\section*{Question}

I read Hamming distances from a flash search array in which each word has one sense line. Every bit that disagrees with the query turns on one cell, and the currents of these cells add on the line. The cells work below threshold, and their threshold voltages have a standard deviation of 2 mV at 300 K. The mean line current grows in equal steps with the distance, but its spread grows too. Up to which distance $d$ can I tell $d$ from $d+1$ if I ask for $z$ standard deviations of clearance on each side, and how does the threshold spread enter?

\section*{Answer}

Let $s$ be the standard deviation of one mismatch current divided by its mean, and let $A=1/(zs)$. For $A\ge 1$, distances $d$ and $d+1$ are separated if and only if
\begin{equation}
d\le \frac{1}{4}\left(A-\frac{1}{A}\right)^2 .
\label{eq:result}
\end{equation}
For $A<1$ not even $d=0$ and $d=1$ are separated. The derivation has three parts: from threshold spread to current spread, from one cell to the line, and from the clearance condition to the bound.

\subsection*{Premises and conventions}

\textbf{Coding.} A word has $N$ bits, and each bit is held by a left and a right cell. A stored 0 has a low threshold on the left and a high threshold on the right; a stored 1 has the reverse. A query bit 0 drives the right gate with the search voltage $V_S$, and a query bit 1 drives the left gate. The other gate of the pair is held at an off voltage.

If stored bit and query bit agree, the driven cell has the high threshold. If they disagree, the driven cell has the low threshold. A word at Hamming distance $d$ from the query therefore has exactly $d$ driven low-threshold cells.

\textbf{Off current.} Undriven cells and driven high-threshold cells carry zero current.

\textbf{Mismatch current.} A driven low-threshold cell obeys the subthreshold law
\begin{equation}
I=I_S\exp\left(\frac{V_S-V_T}{nU_T}\right),\qquad U_T=\frac{k_BT}{q}.
\label{eq:sub}
\end{equation}
Here $q>0$ is the elementary charge, $V_T$ is the threshold voltage of the cell, and $n$ is the slope factor, an assumed parameter that is the same for all cells. Source and drain potentials are fixed and equal for all cells, so the dependence on drain voltage is a common factor contained in $I_S$.

\textbf{Variation.} The low thresholds are $V_T=V_0+\delta$. The deviations $\delta$ are independent from cell to cell and normally distributed with mean zero and standard deviation $\sigma_T$. Equation (\ref{eq:sub}) is used for the whole distribution. The positions of the mismatches are chosen without regard to the deviations.

\textbf{Readout.} The line current is the sum of the cell currents, and the readout adds no error of its own.

\textbf{Clearance.} Two distances count as separated by $z$ standard deviations on each side, with $z>0$, if the interval of mean plus or minus $z$ standard deviations for the smaller distance lies below that for the larger one. Touching end points are allowed.

\subsection*{Step 1: from threshold spread to current spread}

Write $\delta=\sigma_T x$, where $x$ is a standard normal variable, and define
\begin{equation}
u=\frac{\sigma_T}{nU_T},\qquad I_0=I_S\exp\left(\frac{V_0-V_S}{-nU_T}\right).
\label{eq:u}
\end{equation}
Then (\ref{eq:sub}) becomes $I=I_0e^{-ux}$. Its moments follow from one Gaussian integral. For any real $a$, completing the square gives
\begin{equation}
-ax-\frac{x^2}{2}=-\frac{(x+a)^2}{2}+\frac{a^2}{2},
\end{equation}
and the shifted Gaussian integrates to one, so that
\begin{equation}
\left\langle e^{-ax}\right\rangle
=\int_{-\infty}^{\infty}\frac{e^{-ax-x^2/2}}{\sqrt{2\pi}}\,dx
=e^{a^2/2}.
\label{eq:gauss}
\end{equation}
Setting $a=u$ gives the mean, and setting $a=2u$ gives the mean square:
\begin{equation}
\bar I=\langle I\rangle=I_0e^{u^2/2},\qquad
\langle I^2\rangle=I_0^2e^{2u^2}.
\end{equation}
The squared relative spread is therefore
\begin{equation}
s^2=\frac{\langle I^2\rangle-\bar I^{\,2}}{\bar I^{\,2}}
=\frac{e^{2u^2}}{e^{u^2}}-1=e^{u^2}-1,
\end{equation}
or
\begin{equation}
s=\sqrt{e^{u^2}-1}.
\label{eq:s}
\end{equation}
The prefactor $I_0$ has cancelled. Within the subthreshold law, a change of search voltage rescales all mismatch currents together and leaves $s$ unchanged.

\subsection*{Step 2: from one cell to the line}

At distance $d$ the line current is $I_L=I_1+\dots+I_d$. Divide it by the mean current of one mismatch and call the result $y=I_L/\bar I$. Means add, so
\begin{equation}
\langle y\rangle_d=d .
\end{equation}
The cell currents are functions of independent deviations and are themselves independent. Their covariances vanish and their variances add. Each term $I_i/\bar I$ has variance $s^2$, hence
\begin{equation}
\mathrm{Var}_d(y)=d\,s^2,\qquad \sigma_d=s\sqrt d .
\label{eq:line}
\end{equation}
The means stay one unit apart while the standard deviations grow as $\sqrt d$. For $d=0$ the current is zero with certainty, in agreement with $\sigma_0=0$.

\subsection*{Step 3: the clearance condition}

The upper end of the interval for $d$ must not exceed the lower end of the interval for $d+1$:
\begin{equation}
d+zs\sqrt d\le d+1-zs\sqrt{d+1}.
\label{eq:edges}
\end{equation}
Subtract $d$, collect the roots on one side and divide by $zs>0$:
\begin{equation}
\sqrt d+\sqrt{d+1}\le \frac{1}{zs}=A .
\label{eq:sumroots}
\end{equation}
These operations can be reversed, so (\ref{eq:edges}) and (\ref{eq:sumroots}) are equivalent. The left side of (\ref{eq:sumroots}) is at least 1 for every $d\ge0$. If $A<1$, no distance satisfies it. This case must be set aside before squaring, because the right side of (\ref{eq:result}) is positive for $A<1$ as well and would wrongly admit $d=0$.

\subsection*{Step 4: solving for the distance}

Let $A\ge1$ and abbreviate $f=\sqrt d+\sqrt{d+1}$. The difference of the same two roots is the reciprocal of $f$, because
\begin{equation}
\left(\sqrt{d+1}+\sqrt d\right)\left(\sqrt{d+1}-\sqrt d\right)=(d+1)-d=1 .
\end{equation}
Subtracting the difference of the roots from their sum leaves $2\sqrt d$. Thus
\begin{equation}
\sqrt d=\frac{1}{2}\left(f-\frac{1}{f}\right).
\label{eq:rootd}
\end{equation}
Now consider the function
\begin{equation}
g(x)=\frac{1}{2}\left(x-\frac{1}{x}\right),\qquad
g'(x)=\frac{1}{2}\left(1+\frac{1}{x^2}\right)>0\quad (x>0).
\end{equation}
Since $g$ is strictly increasing, $f\le A$ holds if and only if $g(f)\le g(A)$. By (\ref{eq:rootd}), $g(f)=\sqrt d$, so the condition reads
\begin{equation}
\sqrt d\le\frac{1}{2}\left(A-\frac{1}{A}\right).
\end{equation}
Both sides are nonnegative because $A\ge1$, and squaring preserves the equivalence. This gives (\ref{eq:result}), as a condition that is both necessary and sufficient.

Distances are integers. The largest $d$ that can be told from $d+1$ is therefore
\begin{equation}
d_{\max}=\lfloor d_*\rfloor,\qquad
d_*=\frac{1}{4}\left(A-\frac{1}{A}\right)^2
=\frac{A^2}{4}-\frac{1}{2}+\frac{1}{4A^2},
\label{eq:dmax}
\end{equation}
where $\lfloor\cdot\rfloor$ rounds down and the word is long enough to contain the distance $d_{\max}+1$. Every smaller $d$ also satisfies (\ref{eq:result}), so all neighbouring pairs from $(0,1)$ up to $(d_{\max},d_{\max}+1)$ are separated.

\subsection*{Step 5: where to put the reference current}

Suppose a comparator is to decide between ``distance at most $d$'' and ``distance at least $d+1$'', with $d\ge1$. Let its reference be $J$ in units of $\bar I$, with $d<J<d+1$. The clearances to the two neighbouring means, counted in their own standard deviations, are
\begin{equation}
\zeta_-=\frac{J-d}{s\sqrt d},\qquad
\zeta_+=\frac{d+1-J}{s\sqrt{d+1}} .
\end{equation}
The first increases with $J$ and the second decreases. The smaller of the two is therefore greatest where they are equal. Setting $\zeta_-=\zeta_+$ and multiplying by $s\sqrt d\sqrt{d+1}$ gives
\begin{equation}
(J-d)\sqrt{d+1}=(d+1-J)\sqrt d .
\end{equation}
Collecting the terms with $J$,
\begin{equation}
J\left(\sqrt d+\sqrt{d+1}\right)
=d\sqrt{d+1}+(d+1)\sqrt d
=\sqrt{d(d+1)}\left(\sqrt d+\sqrt{d+1}\right),
\end{equation}
and hence
\begin{equation}
J_d=\sqrt{d(d+1)} .
\label{eq:ref}
\end{equation}
The best reference is the geometric mean of the two mean currents, which lies below their midpoint. Since $J_d-d=\sqrt d\,(\sqrt{d+1}-\sqrt d)$, the common clearance is
\begin{equation}
\zeta_d=\frac{\sqrt{d+1}-\sqrt d}{s}
=\frac{1}{s\left(\sqrt d+\sqrt{d+1}\right)} .
\label{eq:zeta}
\end{equation}
The requirement $\zeta_d\ge z$ is (\ref{eq:sumroots}) again.

This reference also handles the distances further away. For $1\le j\le d$ the clearance is $(J_d/\sqrt j-\sqrt j)/s$, which decreases with $j$ and is smallest at $j=d$. For $m\ge d+1$ it is $(\sqrt m-J_d/\sqrt m)/s$, which increases with $m$ and is smallest at $m=d+1$. At $j=0$ the current is zero and lies below the reference with certainty. Every distance thus has a clearance of at least $\zeta_d$ on its proper side.

A clearance in standard deviations can be turned into an error bound without knowing the shape of the distribution of the sum. Cantelli's inequality states that a random variable with finite variance lies $\zeta>0$ or more standard deviations above its mean with probability at most $1/(1+\zeta^2)$, and the same holds below the mean. For each distance, the probability $P_{\mathrm{err}}$ that the line current reaches the reference from the proper side or crosses it obeys
\begin{equation}
P_{\mathrm{err}}\le\frac{1}{1+\zeta_d^2} .
\label{eq:cantelli}
\end{equation}

\subsection*{Step 6: the threshold spread that a distance allows}

The result can be read backwards. To separate a prescribed distance $D$ from $D+1$, (\ref{eq:sumroots}) requires $s\le1/[z(\sqrt D+\sqrt{D+1})]$. Equation (\ref{eq:s}) gives $u=\sqrt{\ln(1+s^2)}$, which increases with $s$. With $\sigma_T=nU_Tu$ this becomes
\begin{equation}
\sigma_T\le nU_T\sqrt{\ln\left[1+\frac{1}{z^2\left(\sqrt D+\sqrt{D+1}\right)^2}\right]} .
\label{eq:budget}
\end{equation}
The allowed threshold spread is proportional to $nU_T$. At fixed $n$ and fixed $\sigma_T$, cooling the array raises $u$ and $s$ and lowers $A$. Since $g$ is increasing, $d_*=g(A)^2$ falls as well, as long as $A\ge1$.

\subsection*{Numerical illustration}

Take your threshold spread $\sigma_T=2$ mV and temperature $T=300$ K. For the model array, assume a slope factor $n=1.5$, a required clearance $z=3$ and a word length of $N=64$ bits. The results below belong to this model.

The thermal voltage is $U_T=25.9$ mV, so $nU_T=38.8$ mV. Equations (\ref{eq:u}) and (\ref{eq:s}) give
\begin{equation}
u=0.05158,\qquad s=0.05161,\qquad A=\frac{1}{zs}=6.459 .
\end{equation}
Since $A>1$, the bound applies:
\begin{equation}
d_*=\frac{1}{4}\left(A-\frac{1}{A}\right)^2=9.935,\qquad d_{\max}=9 .
\end{equation}

The interval ends in (\ref{eq:edges}) confirm this directly. In units of the mean mismatch current $\bar I$ they are:

\begin{center}
\begin{tabular}{ccc}
Pair of distances & Upper end, smaller & Lower end, larger \\
\hline
9 and 10 & 9.464 & 9.510 \\
10 and 11 & 10.490 & 10.486
\end{tabular}
\end{center}

The first pair leaves a gap, and the second pair overlaps. The term $1/A$ matters here: without it the bound would be $A^2/4=10.43$, which would admit the overlapping pair.

For the last separated pair, (\ref{eq:ref}) puts the reference at $9.487\,\bar I$. The clearance from (\ref{eq:zeta}) is 3.14 standard deviations on each side, and (\ref{eq:cantelli}) bounds the error probability for each distance by 0.0919. For the next pair the best clearance is 2.99 standard deviations, below the required 3. By (\ref{eq:budget}), separating that pair as well would need a threshold spread of at most 1.994 mV.

With these parameters, the model array separates each distance from 0 to 9 from its upper neighbour with the required clearance.

Required clearances of $z=2$, 3 and 4 standard deviations are compared in the figure, which shows the bound $d_*$ against the threshold spread $\sigma_T$ at $T=300$ K and $n=1.5$. The bound falls as the spread grows, and at every spread shown a stricter clearance lowers it. Rounding a curve down to an integer gives $d_{\max}$, and the vertical line marks your spread of 2 mV.

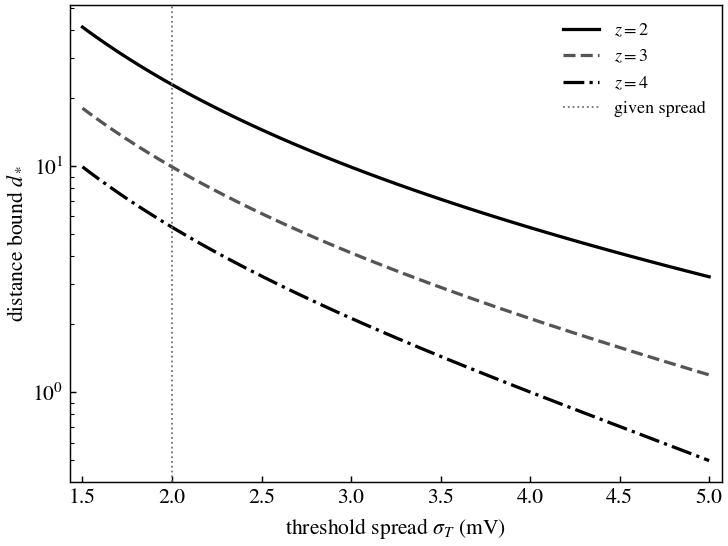

